\section*{Question}

My device is a germanium gated diode. It has a p-type substrate, an n$^+$ junction held at a fixed reverse bias $V_R$, and beside the junction a gate over a surface passivated with GeO$_2$. I read the junction current at three gate settings: surface accumulated, depleted and inverted. How do these three readings separate the generation lifetime of the bulk from the generation velocity of the surface, and how does that velocity follow from a uniform density of interface traps? I would like two derivations that do not lean on each other.

\section*{Answer}

\subsection*{Result and conventions}

Let $q>0$ be the elementary charge, $N$ the acceptor density, $n_i$ the intrinsic density and $\varepsilon$ the permittivity of the semiconductor. The current $I$ is positive when it enters the n$^+$ contact. The junction has area $A_j$ and depletion width $W_j$; the gated surface has area $A_g$. The band bending $\psi_s$ is the surface potential relative to the neutral substrate, and $\phi_F=(kT/q)\ln(N/n_i)$. A depleted volume generates $n_i/\tau_g$ pairs per volume and time, and a depleted surface generates $n_i s_0$ pairs per area and time. These two statements define $\tau_g$ and $s_0$. The three currents are
\begin{equation}
I_{\rm acc}=\frac{q n_i A_j W_j}{\tau_g},\label{acc}
\end{equation}
\begin{equation}
I_{\rm dep}=I_{\rm acc}+q n_i A_g\left(\frac{W_s}{\tau_g}+s_0\right),\label{dep}
\end{equation}
\begin{equation}
I_{\rm inv}=I_{\rm acc}+\frac{q n_i A_g W_{\max}}{\tau_g},\label{inv}
\end{equation}
with
\begin{equation}
W_s=\sqrt{\frac{2\varepsilon\psi_s}{qN}},\qquad
W_{\max}=\sqrt{\frac{2\varepsilon(V_R+2\phi_F)}{qN}},\qquad
s_0=\frac{\pi}{2}\,\sigma v_{th}\,kT\,D_{it}.\label{ws}
\end{equation}
Here $D_{it}$ is the trap density per area and energy, $\sigma$ the capture cross-section, equal for electrons and holes, and $v_{th}$ the thermal velocity. Solving for the two unknowns gives
\begin{equation}
\tau_g=\frac{q n_i A_g W_{\max}}{I_{\rm inv}-I_{\rm acc}},\qquad
s_0=\frac{I_{\rm dep}-I_{\rm inv}}{q n_i A_g}+\frac{W_{\max}-W_s}{\tau_g}.\label{extract}
\end{equation}
At equal depletion widths the drop on inversion is $q n_i s_0A_g$. Between two readings with $W_s<W_{\max}$ the growth of the depleted volume counts against this drop, which is why the last term of \eqref{extract} is there.

\subsection*{Derivation 1: rate equation, continuity and Poisson's equation}

\textbf{Current as an integral.} In the steady state the electron continuity equation says that the divergence of the electron particle flux equals the net generation rate $G$. No carriers cross the gate oxide, and diffusion from the neutral substrate is left out. Integrating over the depleted volume and the gated surface, every generated electron must leave through the n$^+$ contact:
\begin{equation}
I=q\int G\,dV+q\int G_s\,dA .\label{cont}
\end{equation}

\textbf{Volume rate.} For a trap level $E_t$ the Shockley--Read--Hall rate is
\begin{equation}
G=\frac{n_i^2-np}{\tau_p(n+n_1)+\tau_n(p+p_1)},\qquad
n_1=n_ie^{y},\quad p_1=n_ie^{-y},\label{srh}
\end{equation}
where $y=(E_t-E_i)/kT$ and $E_i$ is the intrinsic level. Setting $n$ and $p$ to zero throughout the depleted layer gives
\begin{equation}
G=\frac{n_i}{\tau_g},\qquad \tau_g=\tau_pe^{y}+\tau_ne^{-y}.\label{taug}
\end{equation}
A depleted layer of area $A$ and width $W$ therefore supplies $q n_iAW/\tau_g$.

\textbf{Surface rate.} Traps between $E$ and $E+dE$ number $D_{it}\,dE$ per area. With $x=(E-E_i)/kT$ and equal cross-sections, the same rate law integrated over energy reads
\begin{equation}
G_s=\sigma v_{th}kT D_{it}\int_{-\infty}^{\infty}
\frac{n_i^2-n_sp_s}{n_s+p_s+2n_i\cosh x}\,dx ,\label{gs}
\end{equation}
where $n_s$ and $p_s$ are the surface densities and the band edges have been moved to infinity. With $n_s=p_s=0$ and $t=e^x$,
\begin{equation}
G_s=n_i\,\sigma v_{th}kTD_{it}\int_0^\infty\frac{dt}{1+t^2}
=n_i\,\frac{\pi}{2}\,\sigma v_{th}kTD_{it}=n_is_0 .\label{s0one}
\end{equation}

\textbf{When the surface is depleted.} The hole quasi-Fermi level is that of the substrate, and the electron quasi-Fermi level at the surface is that of the n$^+$ contact, lower by $qV_R$. Boltzmann statistics then give
\begin{equation}
p_s=Ne^{-q\psi_s/kT},\qquad
n_s=\frac{n_i^2}{N}\,e^{q(\psi_s-V_R)/kT}.\label{boltz}
\end{equation}
Both densities lie below $n_i$ for $\phi_F<\psi_s<V_R+\phi_F$. Well inside this window \eqref{s0one} applies.

\textbf{Widths.} With fully ionised acceptors and no mobile charge in $0<z<W_s$, Poisson's equation is $\psi''=qN/\varepsilon$. The conditions $\psi(W_s)=\psi'(W_s)=0$ give $\psi=qN(W_s-z)^2/2\varepsilon$. At $z=0$ this yields $W_s$ in \eqref{ws}. Strong inversion is defined by $n_s=N$; from \eqref{boltz} it sets in at $\psi_s=V_R+2\phi_F$. Holding the band bending there gives $W_{\max}$. For a one-sided step junction with built-in potential $V_{bi}$, the same integration gives $W_j=\sqrt{2\varepsilon(V_R+V_{bi})/qN}$.

\textbf{Loss of surface generation.} In inversion $p_s$ and the product $n_sp_s$ are dropped from \eqref{gs}, and $n_s$ is kept. Writing $n_s=2n_i\cosh b$,
\begin{equation}
\frac{G_s}{n_is_0}=\frac{2}{\pi}\int_0^\infty\frac{dt}{t^2+2t\cosh b+1}
=\frac{2}{\pi}\,\frac{b}{\sinh b}.\label{supp}
\end{equation}
The integral follows from partial fractions with the roots $t=-e^{\pm b}$. The ratio tends to zero as $n_s/n_i$ grows, so the surface term vanishes in that limit. In accumulation $p_s$ takes the place of $n_s$. The surface term vanishes in the same way, and there is no depleted layer under the gate.

\textbf{Sum.} Equation \eqref{cont} now has the junction volume alone in accumulation, which is \eqref{acc}. Depletion adds the volume $A_gW_s$ and the surface $A_g$, which is \eqref{dep}. Inversion removes the surface term and sets the width to $W_{\max}$, which is \eqref{inv}.

\subsection*{Derivation 2: counting trap cycles and induced charge}

This route follows single traps in time and single charges through the circuit. It uses neither the rate law \eqref{srh} nor the continuity integral \eqref{cont}.

\textbf{Charge per pair.} Let $w$ be the weighting potential of the n$^+$ electrode: it equals 1 on that electrode and 0 on the gate and the substrate electrode. Neutral regions count as parts of their electrodes. By the Shockley--Ramo theorem a charge $Q$ that moves through $\Delta w$ draws the charge $-Q\,\Delta w$ from the circuit into the n$^+$ electrode. An electron emitted where $w=w_0$ ends at $w=1$, and the hole from the same trap ends at $w=0$. Together they draw
\begin{equation}
q(1-w_0)+q\,w_0=q .\label{ramo}
\end{equation}
The place of emission cancels. For the gate, both carriers end where its weighting potential is zero, so their contributions cancel and the mean gate current is zero. Hence $I$ equals $q$ times the number of pairs emitted per time.

\textbf{Emission rates.} A trap with capture coefficients $c_n$ and $c_p$ emits electrons at rate $e_n$ when full and holes at rate $e_p$ when empty. In equilibrium a full trap has probability $f_0$, with $(1-f_0)/f_0=e^{(E_t-E_F)/kT}$ for unit degeneracy factor. Detailed balance, $e_nf_0=c_nn(1-f_0)$ with $n=n_ie^{(E_F-E_i)/kT}$, gives $e_n=c_nn_ie^{y}$. The same balance for holes gives $e_p=c_pn_ie^{-y}$.

\textbf{Volume traps.} In a depleted layer nothing is captured. A trap emits an electron after a mean time $1/e_n$, then a hole after a mean time $1/e_p$, and is back where it started. One pair per cycle from $N_t$ traps per volume gives
\begin{equation}
G=\frac{N_t}{1/e_n+1/e_p}
=\frac{n_i}{e^{-y}/(c_nN_t)+e^{y}/(c_pN_t)} .\label{cycle}
\end{equation}
The denominator is $\tau_g$, now read as $N_tn_i$ times the mean cycle time of one trap divided by $N_t^2$, that is, $\tau_g=n_i(1/e_n+1/e_p)/N_t$.

\textbf{Surface traps.} Put $c_n=c_p=\sigma v_{th}$ and let $f$ be the fraction of time an interface trap is full:
\begin{equation}
f=\frac{1/e_n}{1/e_n+1/e_p}=\frac{1}{1+e^{2x}} .\label{occ}
\end{equation}
Its pair rate is $e_nf=\sqrt{e_ne_p}\sqrt{f(1-f)}=\sigma v_{th}n_i\sqrt{f(1-f)}$. Since $df/dx=-2f(1-f)$, the sum over energy becomes an integral over occupancy:
\begin{equation}
G_s=\sigma v_{th}n_i\,kTD_{it}\int_0^1\frac{df}{2\sqrt{f(1-f)}}
=n_i\,\frac{\pi}{2}\,\sigma v_{th}kTD_{it}.\label{s0two}
\end{equation}
The substitution $f=\sin^2\theta$ turns the integral into $\int_0^{\pi/2}d\theta$. This is $n_is_0$ again.

\textbf{Widths by adding sheets.} Let the depletion edge move from $W$ to $W+dW$. The newly exposed acceptors carry $-qN\,dW$ per area at depth $W$. They raise the field between the surface and that depth by $qN\,dW/\varepsilon$, and so raise the band bending by
\begin{equation}
d\psi_s=\frac{qN}{\varepsilon}\,W\,dW .\label{sheet}
\end{equation}
Summing from zero gives $\psi_s=qNW_s^2/2\varepsilon$. For the inverted surface, mass action with quasi-Fermi levels split by $qV_R$ reads $n_sp_s=n_i^2e^{-qV_R/kT}$. With $n_s=N$ this fixes $p_s$, and
\begin{equation}
\psi_s=\frac{kT}{q}\ln\frac{N}{p_s}=V_R+\frac{2kT}{q}\ln\frac{N}{n_i}=V_R+2\phi_F ,\label{thr}
\end{equation}
which gives $W_{\max}$. Starting the sheets in the junction and stopping at a total potential $V_R+V_{bi}$ gives $W_j$.

\textbf{Idle cycles in inversion.} An empty interface trap can now be refilled by a channel electron, at rate $\sigma v_{th}n_s$, before it emits a hole. The refilling is a hole emission with probability $e_p/(e_p+\sigma v_{th}n_s)$, and one cycle lasts $1/e_n+1/(e_p+\sigma v_{th}n_s)$. The pair rate is the quotient,
\begin{equation}
r=\frac{e_ne_p}{e_n+e_p+\sigma v_{th}n_s}<\sigma v_{th}\frac{n_i^2}{n_s}.\label{idle}
\end{equation}
Summed over a gap $E_g$, the surface rate is below $\sigma v_{th}D_{it}E_gn_i^2/n_s$. Relative to $n_is_0$ this bound is $(2/\pi)(E_g/kT)(n_i/n_s)$, which tends to zero. In accumulation the same bound holds with $p_s$ in place of $n_s$, because full traps are then emptied by hole capture.

Multiplying the pair counts by $q$, and adding the junction volume, the gated volume and the surface where each is active, reproduces \eqref{acc}--\eqref{inv}.

\subsection*{Numbers for a model germanium diode}

Take $T=$ 300 K, $N=$ 10¹⁶ cm$^{-3}$, $V_R=$ 2 V and $A_j=A_g=$ 10⁻⁴ cm$^2$. The static dielectric constant of Ge is 16.2 at 300 K (compiled value, Ioffe Institute), and its gap is 0.66 eV at 300 K (compiled value, Wing 2021). The remaining parameters are assumed: $n_i=$ 2 × 10¹³ cm$^{-3}$, $\tau_g=$ 10⁻⁵ s, $\sigma=$ 10⁻¹⁵ cm$^2$, $v_{th}=$ 10⁷ cm/s, $D_{it}=$ 10¹¹ eV$^{-1}$cm$^{-2}$ and $V_{bi}=$ 0.5 V. The currents below are therefore those of the model.

The depletion reading is taken at $\psi_s=V_R$. There $n_s/n_i=n_i/N$, and the full integral \eqref{gs} gives 0.99936 of $n_is_0$. The model has $\phi_F=$ 0.161 V and $s_0=$ 40.6 cm/s.

\begin{center}
\begin{tabular}{lcc}
Surface & Width under gate (nm) & Current (nA)\\
\hline
accumulated & 0 & 2.14\\
depleted & 598 & 17.1\\
inverted & 645 & 4.21
\end{tabular}
\end{center}

The raw drop divided by $q n_iA_g$ is 40.1 cm/s. Adding $(W_{\max}-W_s)/\tau_g=$ 0.463 cm/s restores $s_0$, as \eqref{extract} requires.

The band bending $\psi_s$ is varied from zero to the onset of strong inversion, and the model current is plotted with the surface rate from the full integral \eqref{gs} and with the bulk terms alone, at fixed $V_R=$ 2 V, $N=$ 10¹⁶ cm$^{-3}$ and the other parameters above. Between the marked values $\phi_F$ and $V_R+\phi_F$ the surface adds a nearly constant current, while the bulk part grows slowly with the depletion width. Towards either end the surface contribution collapses and the two curves nearly meet.

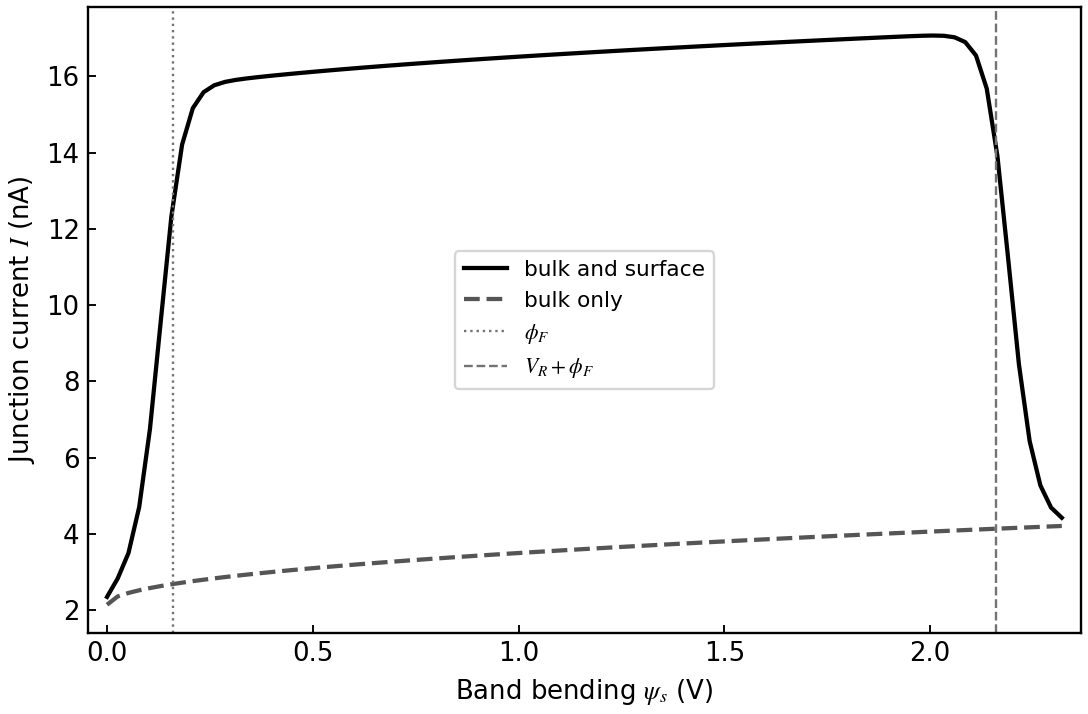

\subsection*{What each route assumes}

\textbf{Derivation 1} assumes local carrier densities that obey the Shockley--Read--Hall rate law and a steady state in which continuity can be integrated over the device. It takes the electrostatics from Poisson's equation with a sharp depletion edge.

\textbf{Derivation 2} assumes independent two-state traps with constant emission and capture probabilities per time, and averages over many cycles. The Shockley--Ramo step needs linear dielectrics, fixed electrode potentials and complete collection of both carriers. The sheet argument needs one-dimensional fields.

\textbf{Both routes} share the following premises.

\begin{itemize}
\item \emph{Boltzmann statistics and flat quasi-Fermi levels.} There is no voltage drop along the gated surface, no tunnelling and no impact ionisation. Perimeter currents are left out.

\item \emph{Uniform traps across the gap, with $E_i$ at midgap.} Ending the integral at the band edges multiplies $s_0$ by $(2/\pi)\arctan[\sinh(E_g/2kT)]$. This lowers it by the fraction 3.64 × 10⁻⁶.

\item \emph{Equal cross-sections.} For unequal ones the depleted-surface integral gives the same $s_0$ with $\sigma=\sqrt{\sigma_n\sigma_p}$, if $v_{th}$ is common to both carriers.

\item \emph{Complete suppression in inversion.} At the threshold $n_s=N$, equation \eqref{supp} leaves 0.0158 of $s_0$, or 0.643 cm/s, beside a bulk term $W_{\max}/\tau_g$ of 6.45 cm/s. The inverted reading thus belongs at $n_s\gg N$, with the band bending still taken as $V_R+2\phi_F$.

\item \emph{Generation over the whole depletion width.} Near the substrate edge $p$ exceeds $n_i$, and near an inverted surface $n$ does. For a midgap level with $\tau_n=\tau_p$, putting the densities of the parabolic potential into \eqref{srh} at threshold gives an effective width of 0.725 $W_{\max}$. Using the full $W_{\max}$ in \eqref{extract} then overestimates $\tau_g$ by the factor 1.38. The remedy is to replace each width by its effective width, defined by $\int G\,dz=n_iW_{\rm eff}/\tau_g$.

\item \emph{No diffusion current from the neutral substrate.} If a density $J_d$ is collected over $A_g$ in both depletion and inversion but not in accumulation, it cancels in $I_{\rm dep}-I_{\rm inv}$. It does enter $I_{\rm inv}-I_{\rm acc}$, where the apparent $1/\tau_g$ rises by $J_d/(q n_iW_{\max})$.
\end{itemize}